# Floating-gate potential from the capacitor network

**Claim.** A floating gate carries net charge $Q$ and is coupled by capacitances $C_i$ to electrodes at potentials $V_i$, $i=1,\dots,n$. Then

$$V_{FG}=\frac{Q+\sum_i C_iV_i}{C_T},\qquad C_T=\sum_i C_i,\qquad \sum_i\frac{C_i}{C_T}=1 .$$

The derivation starts from the field equations, defines each $C_i$ on the way, and then applies the result to a single-poly cell whose control gate is an n-well.

## 1. Premises and conventions

- **P1, statics.** All charges are at rest, so $\mathbf E=-\nabla\varphi$.
- **P2, conductors.** The floating gate has surface $S_0$ at the single potential $V_{FG}$. Electrode $i$ has surface $S_i$ at the single potential $V_i$.
- **P3, dielectric.** The region $\Omega$ between the conductors is bounded and connected. It has a positive scalar permittivity $\varepsilon(\mathbf r)$ that does not depend on the field. It may consist of several layers.
- **P4, no charge in the dielectric.** There is none in the volume and none at the layer interfaces. Section 7 lifts this premise.
- **P5, closure.** $\Omega$ is bounded by $S_0$, by the $S_i$ with $n\ge1$, and possibly by outer walls $S_N$ that no displacement flux crosses.

Signs and units:

- SI units. All potentials share one reference.
- $\mathbf n$ is the unit normal on $S_0$, pointing out of the gate into the dielectric. $\partial_n$ is the derivative along it.
- $\boldsymbol\nu$ is the unit normal on the whole boundary of $\Omega$, pointing out of $\Omega$. On $S_0$, therefore, $\boldsymbol\nu=-\mathbf n$.
- $e>0$ is the elementary charge. Stored electrons make $Q$ negative.

With $\mathbf D=-\varepsilon\nabla\varphi$, Gauss's law in $\Omega$ and on the gate reads

$$\nabla\cdot(\varepsilon\nabla\varphi)=0,\qquad Q=-\oint_{S_0}\varepsilon\,\partial_n\varphi\,dS. \tag{1}$$

At layer interfaces $\varphi$ and the normal component of $\mathbf D$ are continuous. Interface terms therefore cancel in every integration by parts below.

## 2. Splitting the potential

**Uniqueness.** Let two solutions have the same conductor potentials, and let $w$ be their difference. Then $w=0$ on all conductors and $\varepsilon\,\partial_\nu w=0$ on $S_N$. Integration by parts gives

$$\int_\Omega\varepsilon|\nabla w|^2\,dV=\oint_{\partial\Omega}w\,\varepsilon\,\partial_\nu w\,dS=0 .$$

Since $\varepsilon>0$, $w$ is constant. It vanishes on the conductors, so $w=0$ everywhere.

**Basis functions.** Let $u_k$, $k=0,\dots,n$, solve the field equation with value 1 on $S_k$, value 0 on every other conductor, and zero flux through $S_N$. By linearity and uniqueness,

$$\varphi=V_{FG}\,u_0+\sum_{i=1}^nV_i\,u_i .$$

**Sum of the basis functions.** The function $u_0+\sum_iu_i$ equals 1 on every conductor. The constant 1 solves the same problem. By uniqueness,

$$u_0+\sum_{i=1}^nu_i=1. \tag{2}$$

Eliminating $u_0$ gives

$$\varphi=V_{FG}+\sum_{i=1}^n(V_i-V_{FG})\,u_i. \tag{3}$$

The potential is now written in differences between electrodes and gate.

## 3. Charge on the gate

Insert (3) into the second part of (1). The constant $V_{FG}$ has no gradient, so

$$Q=-\sum_i(V_i-V_{FG})\oint_{S_0}\varepsilon\,\partial_nu_i\,dS .$$

Define the coupling capacitance

$$C_i=\oint_{S_0}\varepsilon\,\partial_nu_i\,dS. \tag{4}$$

Then

$$Q=\sum_{i=1}^nC_i\,(V_{FG}-V_i). \tag{5}$$

This is the charge balance of a star of capacitors with the floating gate at its centre. Each $C_i$ follows from geometry and permittivity, and no potential enters it.

Direct capacitances between two electrodes do not appear in (5). They contribute to the electrode charges. With the electrode potentials held fixed, those charges are not needed to find $V_{FG}$.

## 4. Signs of the capacitances

**$C_i\ge0$.** Let $m=\min(u_i,0)$. It vanishes on all conductors. Multiply the equation for $u_i$ by $m$ and integrate by parts:

$$0=\int_\Omega\varepsilon\,\nabla m\cdot\nabla u_i\,dV=\int_\Omega\varepsilon|\nabla m|^2\,dV .$$

The second equality holds because $\nabla m$ equals $\nabla u_i$ where $u_i<0$ and vanishes elsewhere. Hence $m=0$ and $u_i\ge0$. Since $u_i=0$ on $S_0$, it cannot decrease on leaving the gate: $\partial_nu_i\ge0$. By (4), $C_i\ge0$.

**$C_T>0$.** Sum (4) over $i$ and use (2):

$$C_T=\sum_iC_i=-\oint_{S_0}\varepsilon\,\partial_nu_0\,dS .$$

Integrate $\varepsilon|\nabla u_0|^2$ by parts. The surface term survives on $S_0$, where $u_0=1$ and $\partial_\nu=-\partial_n$:

$$\int_\Omega\varepsilon|\nabla u_0|^2\,dV=-\oint_{S_0}\varepsilon\,\partial_nu_0\,dS=C_T. \tag{6}$$

The function $u_0$ is 1 on the gate and 0 on at least one electrode, so it is not constant. Therefore $C_T>0$, and division by $C_T$ is allowed.

## 5. Result and coupling ratios

Collect $V_{FG}$ in (5):

$$Q=C_TV_{FG}-\sum_iC_iV_i .$$

Hence

$$\boxed{V_{FG}=\frac{Q+\sum_iC_iV_i}{C_T}=\frac{Q}{C_T}+\sum_i\alpha_iV_i,\qquad \alpha_i=\frac{C_i}{C_T}} \tag{7}$$

The coupling ratios obey

$$\sum_i\alpha_i=\frac{1}{C_T}\sum_iC_i=1,\qquad 0\le\alpha_i\le1 .$$

**Neutral gate.** For $Q=0$, $V_{FG}$ is a weighted mean of the electrode potentials. It lies between the lowest and the highest $V_i$.

**Change of reference.** Add a constant $b$ to every $V_i$ at fixed $Q$. Then

$$V_{FG}\to V_{FG}+b\sum_i\alpha_i=V_{FG}+b .$$

The differences $V_{FG}-V_i$ stay the same. The unit sum of the ratios secures this independence of the reference.

**Change of charge.** At fixed electrode potentials,

$$\Delta V_{FG}=\frac{\Delta Q}{C_T} .$$

One added electron shifts the gate by $-e/C_T$.

**Compensation at the control gate.** Let electrode 1 be the control gate, with $C_1>0$. To keep $V_{FG}$ fixed while $Q$ changes by $\Delta Q$, the other electrodes being held, (7) requires $\Delta Q+C_1\Delta V_1=0$:

$$\Delta V_1=-\frac{\Delta Q}{C_1}. \tag{8}$$

The gate shift contains $C_T$ and the compensating control shift contains $C_1$. Their magnitudes differ by the factor $\alpha_1$.

**Check in a curved geometry.** Take a floating cylindrical shell with inner radius $r_2$ and outer radius $r_3$. It lies between an inner electrode of radius $r_1$ at $V_1$ and an outer electrode of radius $r_4$ at $V_2$. The dielectric is uniform, and the end planes carry no flux. For length $\ell$, (4) gives

$$C_1=\frac{2\pi\varepsilon\ell}{\ln(r_2/r_1)},\qquad C_2=\frac{2\pi\varepsilon\ell}{\ln(r_4/r_3)} .$$

The potential is logarithmic in each gap:

$$\varphi_{\rm in}=V_1+(V_{FG}-V_1)\frac{\ln(r/r_1)}{\ln(r_2/r_1)},\qquad \varphi_{\rm out}=V_{FG}+(V_2-V_{FG})\frac{\ln(r/r_3)}{\ln(r_4/r_3)} .$$

On the inner face $\mathbf n$ points to smaller $r$, on the outer face to larger $r$. Gauss's law then reads

$$Q=2\pi\varepsilon\ell\,\bigl[r_2\varphi_{\rm in}'(r_2)-r_3\varphi_{\rm out}'(r_3)\bigr]=C_1(V_{FG}-V_1)+C_2(V_{FG}-V_2),$$

which is (5).

## 6. The n-well as an electrode

**Terminal voltage and surface potential.** $V_i$ is the potential on the surface that faces the gate oxide. The voltage $U_i$ is applied at a terminal. Write

$$V_i=U_i+\phi_i .$$

The offset $\phi_i$ collects contact potentials and the band bending in the silicon. Insert this into (7):

$$V_{FG}=\frac{Q+\sum_iC_iU_i}{C_T}+\sum_i\alpha_i\phi_i. \tag{9}$$

If the offsets are constant, they shift $V_{FG}$ by a constant. They cancel when two charge states are compared at equal terminal voltages.

**Conducting well surface.** Let a hole layer cover the well surface under the gate, and let a p$^+$ diffusion tied to the well contact supply it. The model treats this layer as an equipotential with constant $\phi_1$. Then P2 holds and (9) applies.

**Depleted well surface.** Without a conducting layer, $\phi_1$ changes with bias. Take a laterally uniform well surface, with all flux from the well into the oxide ending on the gate. The silicon charge is then

$$Q_1=C_1(V_1-V_{FG}) .$$

Let it be a function of the band bending $U_1-V_1$, with differential capacitance

$$C_d=\frac{dQ_1}{d(U_1-V_1)}>0 .$$

Equate the two expressions for $dQ_1$:

$$C_1(dV_1-dV_{FG})=C_d(dU_1-dV_1)\;\Rightarrow\;dV_1=\frac{C_d\,dU_1+C_1\,dV_{FG}}{C_1+C_d} .$$

Subtract $dV_{FG}$ and multiply by $C_1$:

$$dQ_1=C_1'(dU_1-dV_{FG}),\qquad C_1'=\frac{C_1C_d}{C_1+C_d} .$$

The differential of (5) is $dQ=-dQ_1+\sum_{i\ge2}C_i(dV_{FG}-dV_i)$. Solving for $dV_{FG}$ gives

$$dV_{FG}=\frac{dQ+C_1'\,dU_1+\sum_{i\ge2}C_i\,dV_i}{C_1'+\sum_{i\ge2}C_i}. \tag{10}$$

The form of (7) survives for small changes, with $C_1$ replaced by the series value $C_1'$. These differential ratios also add to one. Since $C_1'<C_1$, and since $C/(C+K)$ rises with $C$ for $K>0$, depletion lowers the control coupling whenever another electrode couples to the gate.

## 7. Charge inside the dielectric

Drop P4 and let the oxide hold a charge density $\rho(\mathbf r)$. Then $\nabla\cdot(\varepsilon\nabla\varphi)=-\rho$. Green's identity for $u_0$ and $\varphi$ gives

$$-\int_\Omega\rho\,u_0\,dV=\oint_{\partial\Omega}\bigl(u_0\,\varepsilon\,\partial_\nu\varphi-\varphi\,\varepsilon\,\partial_\nu u_0\bigr)dS. \tag{11}$$

Evaluate the right side piece by piece:

- The first term survives on $S_0$, where $u_0=1$. There $\partial_\nu=-\partial_n$, so it equals $Q$.
- The second term on $S_0$ equals $V_{FG}\oint_{S_0}\varepsilon\,\partial_nu_0\,dS=-C_TV_{FG}$, by (6).
- The second term on $S_i$ needs the flux of $u_0$ there. Integrate $\varepsilon\nabla u_0\cdot\nabla u_i$ by parts in both orders:

$$\oint_{S_i}\varepsilon\,\partial_\nu u_0\,dS=\int_\Omega\varepsilon\,\nabla u_0\cdot\nabla u_i\,dV=\oint_{S_0}\varepsilon\,\partial_\nu u_i\,dS=-C_i .$$

  The contribution is therefore $+C_iV_i$.
- On $S_N$ both fluxes vanish.

Equation (11) becomes $-\int\rho u_0\,dV=Q-C_TV_{FG}+\sum_iC_iV_i$, so

$$V_{FG}=\frac{Q+\sum_iC_iV_i+\int_\Omega\rho\,u_0\,dV}{C_T}. \tag{12}$$

Oxide charge acts with weight $u_0$: 1 at the gate, 0 at an electrode.

**Check.** Take one grounded plate at distance $t$ from the gate, uniform $\rho$, and $Q=0$. With $x$ measured from the gate, $u_0=1-x/t$, and (12) gives

$$V_{FG}=\frac{t}{\varepsilon}\int_0^t\rho\Bigl(1-\frac xt\Bigr)dx=\frac{\rho t^2}{2\varepsilon} .$$

Directly: the field is zero at the uncharged gate and grows as $E=\rho x/\varepsilon$. Its integral from gate to plate is the same $\rho t^2/(2\varepsilon)$.

## 8. Single-poly layout

One polysilicon shape runs over the control well, the read transistor and an erase well. Model premises:

- The same oxide, of thickness $t$ and relative permittivity $\kappa$, lies under each plate.
- The field is uniform under each plate, and no flux leaves the rest of the gate surface.
- P4 holds again.

Under plate $i$ of area $A_i$, with $x$ measured from the gate, $u_i=x/t$. Then (4) gives

$$C_i=\frac{\kappa\varepsilon_0A_i}{t},\qquad \alpha_i=\frac{A_i}{\sum_jA_j}. \tag{13}$$

Thickness and permittivity cancel from the ratios. In this model the layout areas set the coupling.

## 9. Numerical illustration

**Model cell.** The oxide is 7 nm thick, with assumed relative permittivity 3.9. The plates are:

- control well: a square of side 2000 nm;
- read channel: length 500 nm, width 500 nm;
- source and drain overlaps: length 60 nm each, at the channel width;
- erase well: a square of side 400 nm.

**Bias.** The control well is at 10 V and the erase well at 5 V. Source, drain and substrate are at 0 V. The channel is modelled as an electron layer at source potential.

**Offsets.** The control-well surface is taken as a contacted hole layer with assumed offset $\phi_1=$ −0.8 V. The other offsets are assumed to be zero. Thus $V_1=$ 9.20 V.

**Capacitances and ratios** from (13):

| Electrode | $V_i$ (V) | $C_i$ (F) | $\alpha_i$ |
|---|---|---|---|
| control well | 9.20 | 1.97 × 10⁻¹⁴ | 0.895 |
| read channel | 0 | 1.23 × 10⁻¹⁵ | 0.0559 |
| source overlap | 0 | 1.48 × 10⁻¹⁶ | 0.00671 |
| drain overlap | 0 | 1.48 × 10⁻¹⁶ | 0.00671 |
| erase well | 5 | 7.89 × 10⁻¹⁶ | 0.0358 |

The total is $C_T=$ 2.21 × 10⁻¹⁴ F.

**Neutral gate, $Q=0$.** Two terms of the sum are non-zero:

$$V_{FG}=\alpha_1V_1+\alpha_5V_5 .$$

This gives 8.41 V. The oxide field over the channel, $V_{FG}/t$, is 1.20 V/nm.

**Charged gate.** Store 2 × 10⁵ electrons at the same terminal voltages:

- The charge is $Q=$ −3.20 × 10⁻¹⁴ C.
- The shift is $Q/C_T=$ −1.45 V.
- The gate potential becomes 6.96 V.
- The field over the channel becomes 0.994 V/nm.

**Sign check.** In both states $V_{FG}$ lies below $V_1$, so the control-well surface carries positive charge, the sign of the assumed hole layer. $V_{FG}$ lies above the potentials of all other electrodes, so their surfaces carry negative charge, the sign of the channel electrons.

**Control-gate view.** By (8), restoring the neutral-state gate potential takes an increase of the control voltage by $-Q/C_1=$ 1.62 V, at constant $\phi_1$. This exceeds the magnitude of the gate shift by the factor $1/\alpha_1=$ 1.12.

Compensation at the control gate, equation (8), is illustrated by plotting $V_{FG}$ against the control-well voltage $U_1$ for the neutral gate and for 2 × 10⁵ stored electrons, with the erase well at 5 V, source, drain and substrate at 0 V, and $\phi_1=$ −0.8 V. The two lines are parallel: their vertical distance is the gate shift $|Q|/C_T$, and their horizontal distance is the larger control shift $|Q|/C_1$. At the compensated bias of 11.6 V the charged gate is back at the neutral-state potential of 8.41 V.

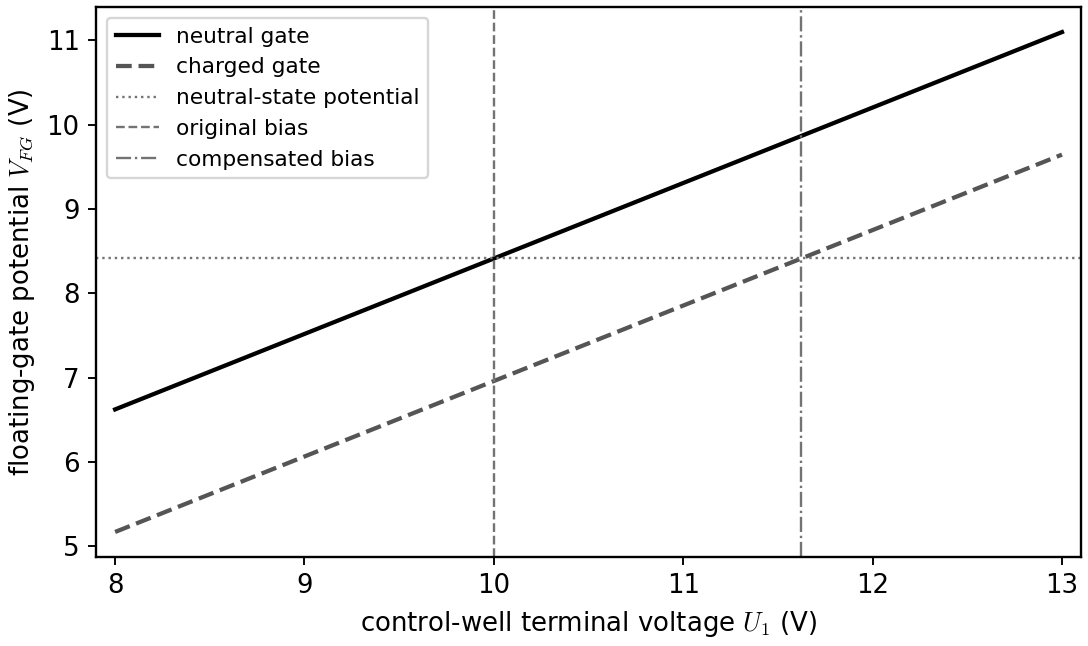

